# How do the order-$\alpha^2$ terms of the Fröhlich polaron come out in closed form?

Second-order perturbation theory gives me $E_0=-\alpha\hbar\omega$ and $m^*/m=1+\alpha/6$. How do I get the next term of both, without leaving a multiple integral at the end? And what would the two terms give for an electron in TlBr?

## Answer

The expansions are

$$\frac{E_0}{\hbar\omega}=-\alpha-\Big[\ln\Big(1+\tfrac{3\sqrt2}{4}\Big)-\tfrac{\sqrt2}{2}\Big]\alpha^2+O(\alpha^3),$$

$$\frac{m^*}{m}=1+\frac{\alpha}{6}+\Big[\tfrac{7}{36}-\tfrac{5\sqrt2}{8}+\tfrac43\ln\Big(1+\tfrac{1}{\sqrt2}\Big)\Big]\alpha^2+O(\alpha^3).$$

The square brackets are 0.01592 and 0.02363. The plan is to combine the fourth-order terms into one sum, and then to turn that sum into a radial integral.

### Premises and units

Take one electron with an isotropic parabolic band of mass $m$, coupled at zero temperature to one dispersionless longitudinal optical branch of frequency $\omega$ in a continuum. Energies are measured from the band minimum, without the phonon zero-point energy. Set $\hbar=\omega=2m=1$. Then

$$H=p^2+\sum_k a_k^\dagger a_k+\sum_k V_k\big(a_ke^{i\mathbf k\cdot\mathbf r}+a_k^\dagger e^{-i\mathbf k\cdot\mathbf r}\big),\qquad V_k^2=\frac{4\pi\alpha}{\Omega k^2},$$

with volume $\Omega\to\infty$, so that $\sum_kV_k^2F(\mathbf k)=\frac{\alpha}{2\pi^2}\int d^3k\,F(\mathbf k)/k^2$. In SI units

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

The total momentum $\mathbf P$ is conserved. I take $P<1$ and define the polaron mass by $E(P)=E_0+(m/m^*)P^2+O(P^4)$.

Relative to the phonon-free state, the states with one and two phonons cost

$$D_k=1+k^2-2\mathbf P\cdot\mathbf k,\qquad D_{kq}=2+K^2-2\mathbf P\cdot\mathbf K,\qquad \mathbf K=\mathbf k+\mathbf q.$$

### 1. Second order

Here $E_2=-\sum_kV_k^2/D_k$. Expand in $P$ and average over directions:

$$E_2=-\frac{2\alpha}{\pi}\int_0^\infty dk\left[\frac1{1+k^2}+\frac{4P^2}{3}\frac{k^2}{(1+k^2)^3}\right]=-\alpha-\frac{\alpha}{6}P^2 .$$

The two integrals are $\pi/2$ and $\pi/16$.

### 2. Fourth order as one sum

The coupling changes the phonon number by one, so odd orders vanish. After two emissions, either phonon can be absorbed first. Terms with $\mathbf k=\mathbf q$ vanish as $\Omega\to\infty$. Rayleigh–Schrödinger theory gives

$$E_4=-\sum_{k,q}V_k^2V_q^2\left[\frac1{D_k^2D_{kq}}+\frac1{D_kD_qD_{kq}}-\frac1{D_kD_q^2}\right].$$

The last term is the normalisation term. Symmetrising in $\mathbf k,\mathbf q$ turns the bracket into

$$\frac{D_k+D_q}{2D_k^2D_q^2}\left[\frac{D_k+D_q}{D_{kq}}-1\right].$$

Since $D_{kq}=D_k+D_q+2\mathbf k\cdot\mathbf q$, the inner bracket equals $-2\mathbf k\cdot\mathbf q/D_{kq}$, and

$$E_4=\sum_{k,q}V_k^2V_q^2\,\frac{\mathbf k\cdot\mathbf q\,(D_k+D_q)}{D_k^2D_q^2D_{kq}} .$$

### 3. Trading one derivative for another

Replace the 1 in $D_k$ and $D_q$ by $\lambda$, and the 2 in $D_{kq}$ by $\mu$. Define

$$J=\sum_{k,q}V_k^2V_q^2\frac{\mathbf k\cdot\mathbf q}{D_kD_qD_{kq}},\qquad E_4=-\partial_\lambda J\big|_{\lambda=1,\,\mu=2}.$$

Rescaling $\mathbf k$ and $\mathbf q$ by $s$ shows that $J(s^2\lambda,s^2\mu,s\mathbf P)=s^{-2}J(\lambda,\mu,\mathbf P)$. Write $J=J_0+P^2J_1+O(P^4)$. Then $J_0$ and $J_1$ are homogeneous in $(\lambda,\mu)$ of degrees $-1$ and $-2$. Euler's theorem gives, with $\mu=a^2$ and $\lambda=1$,

$$E_4=\Big[J_0+\frac a2J_0'(a)\Big]+P^2\Big[2J_1+\frac a2J_1'(a)\Big]+O(P^4),\qquad a=\sqrt2 .$$

From here on $\lambda=1$. At $a=\sqrt2$ the factor $a/2$ equals $1/a$.

### 4. Going to position space

Because $D_{kq}=\kappa^2+(\mathbf K-\mathbf P)^2$ with $\kappa^2=a^2-P^2$, the Yukawa transform gives

$$\frac1{D_{kq}}=\int d^3r\,\frac{e^{-\kappa r}}{4\pi r}\,e^{-i(\mathbf K-\mathbf P)\cdot\mathbf r}.$$

The sums over $\mathbf k$ and $\mathbf q$ now factorise. Each factor $\mathbf k$ becomes $i\nabla$, so

$$J=-\alpha^2\int d^3r\,\frac{e^{-\kappa r+i\mathbf P\cdot\mathbf r}}{4\pi r}(\nabla\psi)^2,\qquad \psi=f_1+2i(\mathbf P\cdot\nabla)f_2-4(\mathbf P\cdot\nabla)^2f_3+\dots$$

with $f_n=\alpha^{-1}\sum_kV_k^2e^{-i\mathbf k\cdot\mathbf r}/(1+k^2)^n$. These functions obey $(1-\nabla^2)f_1=1/r$ and $(1-\nabla^2)f_{n+1}=f_n$. The solutions that are bounded at the origin and decay at infinity give

$$f_1=\frac{1-e^{-r}}r,\qquad f_2=f_1-\frac{e^{-r}}2,\qquad \nabla^2f_3=-\frac{(1+r)e^{-r}}8 .$$

With $g=1-(1+r)e^{-r}$, for which $g'=re^{-r}$, the derivatives are

$$f_1'=-\frac g{r^2},\qquad f_2'=-\frac g{r^2}+\frac{e^{-r}}2,\qquad f_2''=\frac{2g}{r^3}-\frac{e^{-r}}r-\frac{e^{-r}}2 .$$

### 5. The energy

At $P=0$ we have $J_0=-\alpha^2h(a)$, where

$$h(a)=\int_0^\infty e^{-ar}\frac{g^2}{r^3}\,dr .$$

Two derivatives in $a$ leave $g^2/r$. Expanding $g^2$ and using Frullani's integral for the $1/r$ terms gives

$$h''=L-\frac2{a+1}+\frac2{a+2}+\frac1{(a+2)^2},\qquad L=\ln\frac{(a+1)^2}{a(a+2)} .$$

Both $h$ and $h'$ vanish as $a\to\infty$, which fixes the integration constants. With $M=\ln\frac{a+2}{a+1}$,

$$h'=aL-\frac1{a+2},\qquad h=\frac{a^2}2L+M-\frac12 .$$

At $a=\sqrt2$, where $1/[a(a+2)]=(\sqrt2-1)/2$, this yields

$$E_4(0)=-\alpha^2\Big(h+\frac{h'}a\Big)=-\alpha^2\Big(2L+M-\frac{\sqrt2}2\Big).$$

Since $a+2=a(a+1)$ at this point, $2L+M=\ln\frac{(1+\sqrt2)^2}{2\sqrt2}=\ln\big(1+\frac{3\sqrt2}4\big)$. That is the energy coefficient.

### 6. The mass

$J$ depends on $\mathbf P$ through $P^2$, so I may average over the direction of $\mathbf P$, replacing $P_iP_j$ by $P^2\delta_{ij}/3$. The ingredients of order $P^2$ are:

- $\kappa=a-P^2/(2a)+\dots$, which changes $-h(\kappa)$ by $P^2h'/(2a)$;
- $e^{i\mathbf P\cdot\mathbf r}$, whose quadratic term averages to $-P^2r^2/6$;
- the linear part of $(\nabla\psi)^2$, which is $4if_1'f_2''\,\mathbf P\cdot\hat{\mathbf r}$ and combines with $i\mathbf P\cdot\mathbf r$;
- the quadratic part of $(\nabla\psi)^2$, which averages to $-\frac43P^2\big(f_2''^2+2f_2'^2/r^2\big)-\frac83P^2f_1'(\nabla^2f_3)'$.

Therefore $J_1=\alpha^2\big[h'/(2a)-Q(a)\big]$ with $Q=\int_0^\infty e^{-ar}R\,dr$ and

$$R=-\frac{r^3f_1'^2}6-\frac{4r^2}3f_1'f_2''-\frac{4r}3\Big(f_2''^2+\frac{2f_2'^2}{r^2}\Big)-\frac{8r}3f_1'(\nabla^2f_3)' .$$

Inserting the derivatives,

$$\begin{aligned}R={}&-\frac{g^2}{6r}+\frac{8g^2}{3r^3}-\frac{8g^2}{r^5}+ge^{-r}\Big[\frac8{r^3}+\frac8{3r^2}-\frac4{3r}-\frac13\Big]\\&-e^{-2r}\Big[\frac2r+\frac43+\frac r3\Big].\end{aligned}$$

Integrate by parts in turn the terms with $g^2/r^5$, $g^2/r^4$, $ge^{-r}/r^3$ and $ge^{-r}/r^2$, using $g'=re^{-r}$. The result is $e^{-ar}R=B'+e^{-ar}\tilde R$ with

$$B=e^{-ar}\Big[\frac{2g^2}{r^4}-\frac{2ag^2}{3r^3}-\frac{2ge^{-r}}{r^2}-\frac{2(1-a)ge^{-r}}{3r}\Big],$$

$$\begin{aligned}\tilde R={}&\frac{2(4-a^2)}3\frac{g^2}{r^3}-\frac{g^2}{6r}+ge^{-r}\Big[\frac{2(a^2-3)}{3r}-\frac13\Big]\\&-e^{-2r}\Big[\frac{2(1+a)}3+\frac r3\Big].\end{aligned}$$

Near the origin $g=r^2/2+O(r^3)$, so $B(0)=\frac12-1=-\frac12$. Since $B(\infty)=0$, the boundary contributes $+\frac12$. The first two terms of $\tilde R$ give $h$ and $h''$. The others need

$$\int_0^\infty e^{-(a+1)r}\frac gr\,dr=M-\frac1{a+2},\qquad \int_0^\infty e^{-(a+1)r}g\,dr=\frac1{a+1}-\frac1{a+2}-\frac1{(a+2)^2}$$

and elementary exponential integrals. Collecting terms,

$$Q=\Big[\frac{a^2(4-a^2)}3-\frac16\Big]L+\frac23M+\frac{a^2-2a}3-\frac16-\frac1{6(a+2)^2}.$$

Now use $L'=-\frac2{a(a+1)(a+2)}$ and $M'=-\frac1{(a+1)(a+2)}$. At $a=\sqrt2$ the derivative of $a^2(4-a^2)$ is zero, and

$$\frac{J_1}{\alpha^2}=\frac{\sqrt2}4-\frac23\ln\Big(1+\frac1{\sqrt2}\Big),\qquad \frac{J_1'}{a\,\alpha^2}=\frac{\sqrt2}8-\frac16 .$$

The $P^2$ coefficient of $E_4$ is thus $C\alpha^2$ with

$$C=\frac{5\sqrt2}8-\frac16-\frac43\ln\Big(1+\frac1{\sqrt2}\Big),$$

which is 0.004150. Together with the band term and step 1,

$$\frac m{m^*}=1-\frac\alpha6+C\alpha^2+O(\alpha^3)\quad\Rightarrow\quad\frac{m^*}m=1+\frac\alpha6+\Big(\frac1{36}-C\Big)\alpha^2+O(\alpha^3).$$

The last bracket is the mass coefficient stated at the top.

### 7. An electron in TlBr

The compiled dielectric constants of TlBr at 300 K are $\varepsilon_s=$ 30.4 and $\varepsilon_\infty=$ 5.34 (listed by Rakita 2019). I use them as fixed parameters of the zero-temperature model. The other two parameters are assumed: a band mass of 0.3 free-electron masses and a phonon energy $\hbar\omega$ of 14 meV. They give $\alpha=$ 2.64.

| Contribution | Energy (meV) | $m^*/m$ |
|---|---|---|
| band | 0 | 1 |
| order $\alpha$ | −36.9 | 0.439 |
| order $\alpha^2$ | −1.55 | 0.164 |
| sum | −38.5 | 1.60 |

Through order $\alpha^2$, this model electron lies 38.5 meV below the band minimum and has a polaron mass of 0.481 free-electron masses. The $\alpha^2$ term is 4.20 % of the $\alpha$ term in the energy and 37.4 % of it in the mass.

The plot below shows $m^*/m$ against $\alpha$, with the series cut off after the order-$\alpha$ term and after the order-$\alpha^2$ term. The two curves separate steadily as the coupling grows, and at the vertical line, which marks $\alpha=$ 2.64 for the TlBr parameters above, they differ by 0.164.

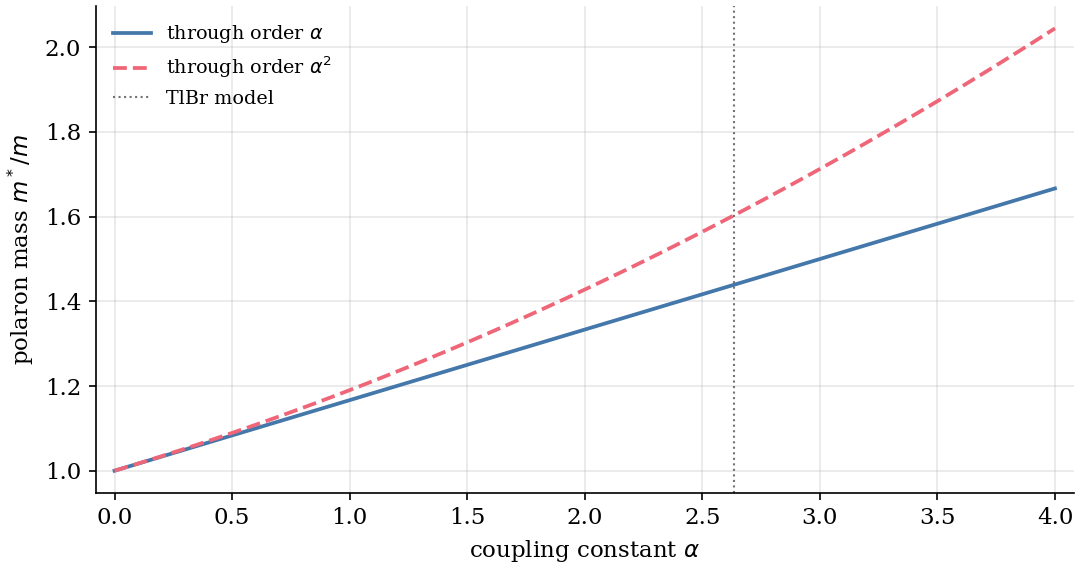

